**Size and addition energy of a many-hole parabolic dot**

A dot holding many carriers can be treated as a charged puddle in a bowl. Mutual repulsion spreads the puddle and the confinement holds it together. Their balance fixes the radius R of the puddle and the energy spacing between successive charge states. Both follow here from electrostatics and plane geometry.

**1. Premises and conventions**

- N holes, each of charge +e, lie in a plane of zero thickness. They are described by a smooth number density n(r) ≥ 0, whose integral over the plane is N.
- The confinement energy of one hole is V(r) = ½ m ω₀² r², with in-plane mass m and angular frequency ω₀.
- The surroundings are a uniform dielectric of permittivity ε = ε_r ε₀. Gates and interfaces add no image charges. Two holes a distance d apart have the energy e²/(4πε d), in SI units.
- The energy is the classical electrostatic one:

E[n] = ∫ V n d²r + ½ ∬ e² n(r) n(r′) / (4πε |r − r′|) d²r d²r′

The Thomas-Fermi energy also contains a kinetic term. It is left out at first, and section 7 works out its leading effect.

The addition energy is the second difference of the ground-state energy E(N):

E_add(N) = E(N+1) − 2E(N) + E(N−1)

It is the difference between the energy needed to add hole N+1 and the energy needed to add hole N.

**2. The condition for equilibrium**

Let U(r) be the energy of one hole in the field of all the charge:

U(r) = ∫ e² n(r′) / (4πε |r − r′|) d²r′

Suppose that a density n and a constant μ satisfy two conditions:

(a) V + U = μ where n > 0
(b) V + U ≥ μ where n = 0

Then n has the lowest energy. To see this, change n to another allowed density n + δ with the same N, so that ∫ δ d²r = 0. The energy changes by

∫ (V + U − μ) δ d²r + ½ ∬ e² δ(r) δ(r′) / (4πε |r − r′|) d²r d²r′

The first term is not negative: its bracket vanishes where n > 0, and where n = 0 both the bracket and δ are non-negative. The second term is the field energy of the charge density eδ, which is not negative either. So no allowed change lowers the energy.

**3. The potential of a dome-shaped density**

Condition (a) requires U to be a constant minus ½ m ω₀² r² inside the puddle. Try the dome

n(r) = K √(R² − r²) for r < R, and n = 0 for r ≥ R

The integral needed is

S(r) = ∫ √(R² − r′²) / |r − r′| d²r′

Take a point P at distance r < R from the centre and use polar coordinates about P. The area element is s ds dφ, where s is the distance from P and φ is the angle from the radial direction. The factor s cancels the 1/s of the Coulomb law. What remains is the integral of the dome profile along straight lines through P.

The line at angle φ passes the centre at distance r |sin φ|. It cuts the disk in a chord of half-length h, with

h² = R² − r² sin²φ

Let u be the position along the chord, measured from its midpoint. Then r′² = r² sin²φ + u², so the profile on the chord is √(h² − u²). Its integral from −h to h is the area of a half-disk, πh²/2. Opposite directions from P belong to the same chord, so φ runs from 0 to π:

S(r) = ∫₀^π (π/2)(R² − r² sin²φ) dφ = (π²/4)(2R² − r²)

The potential is therefore parabolic inside the dome:

U(r) = [e²/(4πε)] K S(r) = (π e² K / 16ε)(2R² − r²)

**4. Radius and chemical potential**

In V + U the terms in r² must cancel:

½ m ω₀² = π e² K / (16ε), so K = 8 ε m ω₀² / (π e²)

The constant that remains is

μ = π e² K R² / (8ε) = m ω₀² R²

The hole number fixes R:

N = ∫₀^R K √(R² − r²) 2πr dr = (2π/3) K R³

Inserting K gives the radius:

**R³ = 3 N e² / (16 ε m ω₀²)**

With n₀ = KR = 3N/(2πR²) for the central density, the profile is

**n(r) = n₀ √(1 − r²/R²)**

Condition (b) remains to be checked. For P outside the disk, the lines that meet the disk have r |sin φ| < R, and each contributes (π/2)(R² − r² sin²φ) as before. The polynomial (π²/4)(2R² − r²) is the integral of the same expression over all angles from 0 to π. It therefore also includes the lines that miss the disk, where the expression is negative. Hence the true S(r) is larger than the polynomial. Since V plus the polynomial form of U equals μ at every r, the true V + U exceeds μ outside. Both conditions hold, and the dome is a ground state of the classical energy.

**5. Total energy and addition energy**

The mean of r² over the dome is 2R²/5. The confinement energy is then

N · ½ m ω₀² · 2R²/5 = Nμ/5

Inside the puddle U = μ − V, so the interaction energy is

½ ∫ U n d²r = ½ (Nμ − Nμ/5) = 2Nμ/5

The total is

E(N) = (3/5) N μ

Because R² grows as N^(2/3), so does μ, and E grows as N^(5/3). Differentiation gives dE/dN = μ, as a chemical potential must satisfy. A second differentiation gives

d²E/dN² = dμ/dN = 2μ/(3N) = 2 m ω₀² R² / (3N)

The radius formula gives m ω₀² = 3Ne²/(16εR³), and therefore

d²E/dN² = e² / (8εR)

The second difference differs from this derivative by higher terms of the Taylor series. The first of them is (1/12) d⁴E/dN⁴. For E proportional to N^(5/3) its ratio to the second derivative is 1/(27N²). To leading order in 1/N the result is

**E_add = e² / (8εR)**

At fixed confinement, R grows as N^(1/3) and E_add falls as N^(−1/3). Eight times as many holes double the radius and halve the addition energy.

**6. Why a conducting disk appears**

The constant K does not contain N. Adding charge therefore changes the dome through R alone, with dR/dN = R/(3N). The density added per hole is

∂n/∂N = K R (dR/dN) / √(R² − r²) = 1 / [2πR √(R² − r²)]

The last step uses K = 3N/(2πR³). The chord method gives the potential of this density too. On each chord the integral of 1/√(h² − u²) from −h to h is π, whatever the value of h. Integration over φ from 0 to π gives π² at every point inside. The added charge thus raises the energy of a hole by the same amount throughout the puddle:

[e²/(4πε)] · π²/(2πR) = e²/(8εR)

A charge density that makes the potential constant over a disk is the equilibrium charge of a conducting disk. A charge q spread in this way has the potential q/(8εR), so the capacitance is C = 8εR and E_add = e²/C. The full density is a dome, but each increment is distributed as on a metal disk of the current radius.

**7. Leading effect of the kinetic energy**

Let the holes fill an isotropic parabolic band with two spin states. The density of states per area is m/(πħ²), and filling it up to density n costs the kinetic energy πħ²n²/(2m) per area. For the dome, ∫ n² d²r = πR²n₀²/2, so the kinetic energy is

T = 9 ħ² N² / (16 m R²)

The dome already minimises the classical energy. To first order in the kinetic term, the ground-state energy therefore rises by T evaluated with the unchanged dome. Since R² grows as N^(2/3), T grows as N^(4/3), and its contribution to the addition energy is

d²T/dN² = 4T/(9N²) = ħ² / (4mR²)

Define the effective Bohr radius a_B = 4πεħ²/(me²). Relative to the classical addition energy the contribution is

[ħ²/(4mR²)] / [e²/(8εR)] = a_B / (2πR)

The first-order kinetic contribution is thus small compared with the classical addition energy when a_B ≪ 2πR.

**8. Numerical illustration: a germanium dot with 20 holes**

The static dielectric constant of Ge is 16.2 (compiled value at 300 K, Ioffe Institute). The model uses it for the whole surroundings of the dot. The in-plane hole mass is assumed to be 0.06 free-electron masses, and the confinement quantum ħω₀ is assumed to be 1 meV. The results below belong to this model.

1. Radius: R = [3Ne²/(16εmω₀²)]^(1/3) = 175 nm.
2. Central density: n₀ = 3N/(2πR²) = 3.13 × 10¹⁰ cm⁻².
3. Chemical potential, measured from the bottom of the confinement: μ = mω₀²R² = 24.0 meV.
4. Addition energy: E_add = e²/(8εR) = 0.800 meV.

The second difference of E(N) = (3/5)Nμ at N = 20 exceeds this addition energy by 0.0093 %. The effective Bohr radius is 14.3 nm, so the first-order kinetic contribution raises the addition energy by 1.3 %, to 0.810 meV.

The addition energy falls steeply at small N and more gently as the dot fills, and stronger confinement raises it at every N. The curves give the classical result E_add = e²/(8εR) against the hole number for confinement quanta ħω₀ of 0.5, 1 and 2 meV, with the dielectric constant held at 16.2 and the in-plane mass at 0.06 free-electron masses.

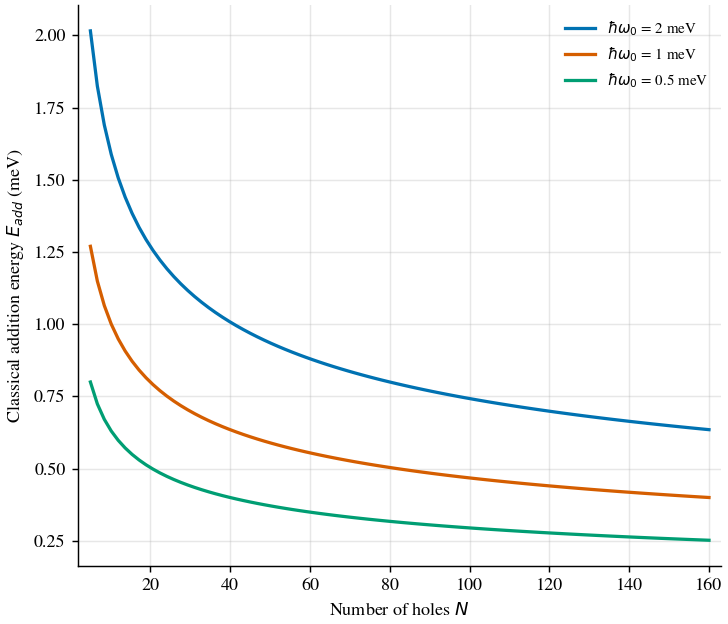

